# Ion flux from the discharge of a pulsed capacitive probe

A planar probe of area $A$ is connected through a capacitor $C$ to an rf generator. A burst of rf charges the capacitor so that the probe sits far below its floating potential. When the burst ends, positive ions discharge the capacitor, and the rate at which the probe potential $V$ rises gives the ion flux:

$$\Gamma=\frac{C}{eA}\,\frac{dV}{dt}.$$

This page derives the relation, the bias left by the burst, and the time for which the rise stays linear. It ends with a calculation for an oxygen inductive source used for resist removal.

## 1. Conventions and premises

Potentials are measured from ground, $e>0$ is the elementary charge, and current is positive when it carries positive charge from the plasma to the probe. Fluxes are numbers of particles per area and time, positive towards the probe. The electron temperature $T_e$ enters as a voltage, $\theta=k_BT_e/e$.

1. A guard ring at the probe potential surrounds the probe. Collection is planar, with a fixed area $A$.
2. The plasma is steady during the burst and the discharge. The sheath-edge potential $V_s$ and the floating potential $V_f$ are constant.
3. The positive ions are singly charged. Their total flux to the surface is $\Gamma$, independent of the probe potential.
4. Electrons moving towards the probe at the sheath edge have a Maxwellian distribution and cross the sheath without collisions. Negative ions, if present, are turned back before they reach the surface.
5. The surface emits no electrons.
6. Apart from the sheath, $C$ is the sole capacitance connected to the probe. It has no leakage.
7. The sheath capacitance $C_s$, defined below, is much smaller than $C$.
8. After the burst the generator side of $C$ is held at ground.

## 2. Charge balance of the probe

Take the probe, its lead and the connected plate of $C$ as one conductor. Its charge has two parts. With the generator side at potential $V_g$, the capacitor plate holds $C(V-V_g)$. The surface facing the plasma holds a charge $Q_s$, which depends on the voltage across the sheath.

Charge conservation equates the rate of change of the total to the current of particles arriving:

$$\frac{d}{dt}\left[C(V-V_g)+Q_s\right]=eA(\Gamma-\Gamma_e),\tag{1}$$

where $\Gamma_e$ is the electron flux. The ions bring positive charge and the electrons negative charge, which fixes the signs.

After the burst $V_g=0$. Since $V_s$ is constant, $Q_s$ changes through $V$ alone, and the chain rule gives

$$\frac{dQ_s}{dt}=C_s\frac{dV}{dt},\qquad C_s=\frac{dQ_s}{dV}.$$

Equation (1) becomes

$$(C+C_s)\frac{dV}{dt}=eA(\Gamma-\Gamma_e).\tag{2}$$

Two things must now be established: how far below $V_f$ the probe must be for $\Gamma_e$ to drop out, and how large $C_s$ is.

## 3. The electron flux

Let $U=V_s-V>0$ be the voltage across the sheath. An electron of mass $m_e$ reaches the probe if its velocity component $v$ towards the surface satisfies $m_ev^2/2>eU$. With electron density $n_e$ at the sheath edge, the flux is

$$\Gamma_e=n_e\sqrt{\frac{m_e}{2\pi k_BT_e}}\int_{\sqrt{2eU/m_e}}^{\infty}v\,e^{-m_ev^2/(2k_BT_e)}\,dv
=n_e\sqrt{\frac{k_BT_e}{2\pi m_e}}\;e^{-U/\theta}.$$

The integral is elementary because $v\,dv$ is the differential of $v^2/2$. As $U=V_s-V$, the flux is proportional to $e^{V/\theta}$.

The floating potential is defined by zero net current, so $\Gamma_e=\Gamma$ at $V=V_f$. This fixes the prefactor:

$$\Gamma_e=\Gamma\,e^{(V-V_f)/\theta},\qquad V<V_s.\tag{3}$$

## 4. The bias left by the burst

During the burst the generator side follows $V_g=V_1\cos\omega t$. Write $V_c=V-V_g$ for the capacitor voltage. The burst lasts until the motion is periodic. Averaging (1) over one period then removes the whole left side, because $V_c$ and $Q_s$ return to their starting values. What remains is

$$\langle\Gamma_e\rangle=\Gamma.$$

If $V_c$ changes by much less than $\theta$ within a period, it may be taken as constant in the average. Equation (3) gives

$$e^{(V_c-V_f)/\theta}\;\frac{1}{2\pi}\int_0^{2\pi}e^{(V_1/\theta)\cos\varphi}\,d\varphi=1.$$

The integral with its prefactor is the modified Bessel function $I_0(V_1/\theta)$. Taking the logarithm,

$$V_c=V_f-\theta\ln I_0(V_1/\theta).$$

When the generator voltage goes to zero, the probe potential becomes $V_c$. The discharge therefore starts from

$$V_0=V_f-\theta\ln I_0(V_1/\theta).\tag{4}$$

Since $I_0(a)>1$ for $a>0$, this lies below the floating potential.

Two conditions belong to this step:

- **Retarding sheath.** Equation (3) requires $V<V_s$ even at the rf maximum, hence $V_1-\theta\ln I_0(V_1/\theta)<V_s-V_f$.
- **Small ripple.** By (1), the total charge $CV_c+Q_s$ can rise no faster than $eA\Gamma$, the rate without electrons. The rise of $V_c$ from its minimum to its next maximum takes less than one period $1/f$. Let $\Delta Q_s$ be the difference between the largest and the smallest $Q_s$ within a period. The ripple is then below $eA\Gamma/(Cf)+\Delta Q_s/C$, which must be much smaller than $\theta$.

## 5. The sheath capacitance

For the discharge, consider a sheath free of electrons and collisions, with one ion species of mass $M$. The ions enter with negligible energy compared with $eU$, and the field at the sheath edge is set to zero.

Let $x$ run from the sheath edge to the probe at $x=s$, and let $\psi(x)$ be the potential drop from the edge, so $\psi(0)=0$ and $\psi(s)=U$. Energy conservation gives the ion speed $\sqrt{2e\psi/M}$. Flux conservation gives the ion density as $\Gamma$ divided by this speed. Poisson's equation is then

$$\psi''=\frac{e\Gamma}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{-1/2}.$$

Multiply by $\psi'$ and integrate from the edge, where $\psi=\psi'=0$:

$$\frac{\psi'^2}{2}=\frac{2e\Gamma}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{1/2}.$$

The positive root is

$$\psi'=K\psi^{1/4},\qquad K=2\left(\frac{e\Gamma}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}.$$

Separating variables and integrating across the sheath gives $\tfrac43U^{3/4}=Ks$. With the impact speed $v_s=\sqrt{2eU/M}$, this is

$$s=\frac23\sqrt{\frac{\varepsilon_0v_sU}{e\Gamma}}.\tag{5}$$

The field at the probe points into its surface, so the surface charge is negative:

$$Q_s=-\varepsilon_0A\,\psi'(s)=-\varepsilon_0AKU^{1/4}.$$

Because $dU=-dV$ at constant $V_s$,

$$C_s=\frac{dQ_s}{dV}=\frac{\varepsilon_0AK}{4}U^{-3/4}=\frac{\varepsilon_0A}{3s}.\tag{6}$$

The last form follows from $K=4U^{3/4}/(3s)$.

### Why the ions can follow the ramp

The derivation used the steady ion flow at each instant. This needs a small change of $U$ during the ion transit time $t_i$.

In steady flow the sheath contains $\Gamma t_i$ ions per area. By Gauss's law, with zero field at the edge, their charge balances the charge on the probe, so $eA\Gamma t_i=|Q_s|$. Equation (6) also gives $|Q_s|=4C_sU$. Hence

$$t_i=\frac{4C_sU}{eA\Gamma}.\tag{7}$$

During this time, a ramp of slope $eA\Gamma/C$ changes the sheath voltage by $4C_sU/C$. The relative change is $4C_s/C$. The condition for quasi-steady ion flow is thus $4C_s\ll C$, which is again a comparison of the sheath capacitance with the coupling capacitance.

## 6. The ion flux

Insert (3) into (2):

$$(C+C_s)\frac{dV}{dt}=eA\Gamma\left[1-e^{-(V_f-V)/\theta}\right].\tag{8}$$

For $V_f-V\gg\theta$ the exponential drops out. For $C_s\ll C$ the sheath term drops out. Therefore

$$\boxed{\Gamma=\frac{C}{eA}\frac{dV}{dt}}\tag{9}$$

The slope is positive: the ions bring positive charge, and the probe climbs from its negative bias towards $V_f$. Electron temperature, ion mass and plasma density do not appear in (9). They enter through the conditions for its use.

The slope counts charge. For several singly charged species with fluxes $\Gamma_k$, the ion current is $eA\sum_k\Gamma_k$, so (9) returns the sum. It does not separate $\mathrm{O}_2^+$ from $\mathrm{O}^+$. If premise 5 were dropped and each ion released $\gamma$ electrons that left the probe, the current would be $eA(1+\gamma)\Gamma$. The right side of (9) would then equal $(1+\gamma)\Gamma$.

## 7. How long the rise stays linear

Keep the electrons in (8), but drop $C_s$. Define the scaled distance from floating and a time constant:

$$u=\frac{V_f-V}{\theta},\qquad \tau=\frac{C\theta}{eA\Gamma}.$$

Then

$$\frac{du}{dt}=-\frac{1-e^{-u}}{\tau}.$$

Multiplication by $e^u$ turns this into a linear equation for $e^u-1$:

$$\frac{d}{dt}(e^u-1)=-\frac{e^u-1}{\tau}.$$

With $u(0)=u_0$, its solution is

$$u(t)=\ln\left[1+(e^{u_0}-1)e^{-t/\tau}\right].\tag{10}$$

For a start from (4), $u_0=\ln I_0(V_1/\theta)$.

The slope falls short of its electron-free value by the fraction $e^{-u}$. Let $\delta$ be the largest shortfall accepted. It is reached when $e^u=1/\delta$. Solving (10) for the time gives

$$t_\delta=\tau\ln\frac{\delta(e^{u_0}-1)}{1-\delta}.\tag{11}$$

Readings for (9) must be taken before $t_\delta$. A larger $C$ lengthens this window in proportion, through $\tau$, and lowers the slope in the same proportion.

## 8. Worked example: oxygen source for resist removal

A guarded probe faces the plasma of a model oxygen inductive source. The probe and burst data, with made-up readings, are:

| Quantity | Value |
|---|---|
| Probe area $A$ | 1 cm² |
| Coupling capacitance $C$ | 20 nF |
| Burst amplitude $V_1$ | 60 V |
| Burst frequency $f$ | 13.56 MHz |
| Floating potential $V_f$ | 8 V |
| Probe potential at 0.1 ms after the burst | −39.8 V |
| Probe potential at 0.3 ms after the burst | −29.8 V |

**Flux.** The two readings give a slope of 50 V/ms. Equation (9) then gives

$$\Gamma=\frac{C}{eA}\frac{\Delta V}{\Delta t},$$

with the value **6.24 × 10¹⁵ cm⁻² s⁻¹**. The corresponding ion current density is 1 mA/cm².

The checks below need four further parameters: an assumed $\theta$ of 3 V, an assumed $V_s-V_f$ of 15 V, an assumed sheath-charge swing $\Delta Q_s$ of 0.3 nC during the burst, and $\mathrm{O}_2^+$ as the assumed sole ion, with mass 32 amu. The flux just found uses none of them.

**Bias.** Equation (4) predicts a starting potential of -44.8 V. Extending the measured line back to the end of the burst gives -44.8 V. At the rf maximum the probe rises 7.23 V above $V_f$, which is less than $V_s-V_f$, so the sheath still retards electrons. The ripple bound is 18.7 mV, far below $\theta$.

**Electrons.** At the second reading, where the probe is closer to floating, the electron flux is a fraction 3.4 × 10⁻⁶ of the ion flux. The time constant $\tau$ is 0.0600 ms. For an accepted shortfall $\delta$ of 0.01, equation (11) gives a window of 0.780 ms. Both readings lie inside it.

How long does the probe potential follow the straight line set by the ions alone? The plot compares the solution (10) with the electron-free rise, both started from (4), for $C$ = 20 nF, $V_1$ = 60 V, $\theta$ = 3 V and the flux found above. The curves coincide on this scale through both readings and up to $t_\delta$; they separate visibly only close to $V_f$, where the full solution levels off.

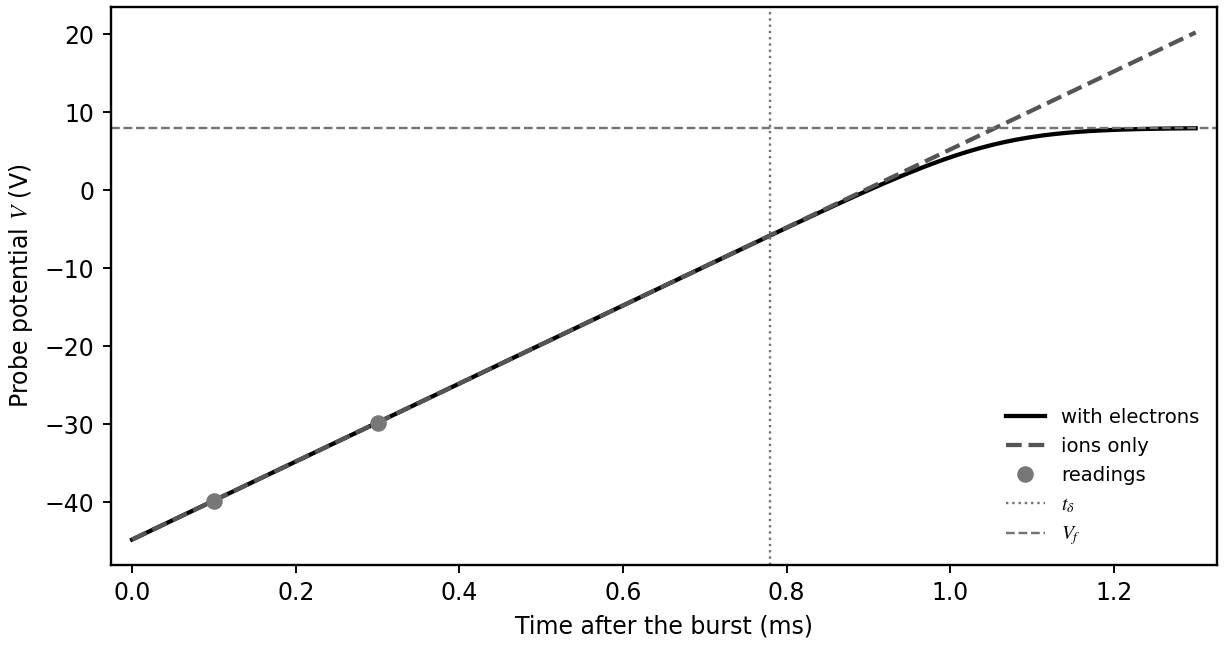

**Sheath.** At the second reading the sheath voltage is 52.8 V. Equations (5) to (7) give a width of 0.609 mm, a capacitance of 0.485 pF and an ion transit time of 102 ns. The ratio $4C_s/C$ is 9.7 × 10⁻⁵, so the ions follow the ramp.

**Both corrections together.** Integrating (8) between the readings $V_a$ and $V_b$, taken a time $\Delta t$ apart, gives

$$\Gamma=\frac{1}{eA\,\Delta t}\int_{V_a}^{V_b}\frac{C+C_s(V)}{1-e^{-(V_f-V)/\theta}}\,dV.$$

Here $C_s$ is evaluated with the flux from (9) and varies as $(V_s-V)^{-3/4}$. The result exceeds that of (9) by a fraction 2.4 × 10⁻⁵. Within this model, the slope of the probe potential therefore gives the total positive-ion flux to the surface as 6.24 × 10¹⁵ cm⁻² s⁻¹.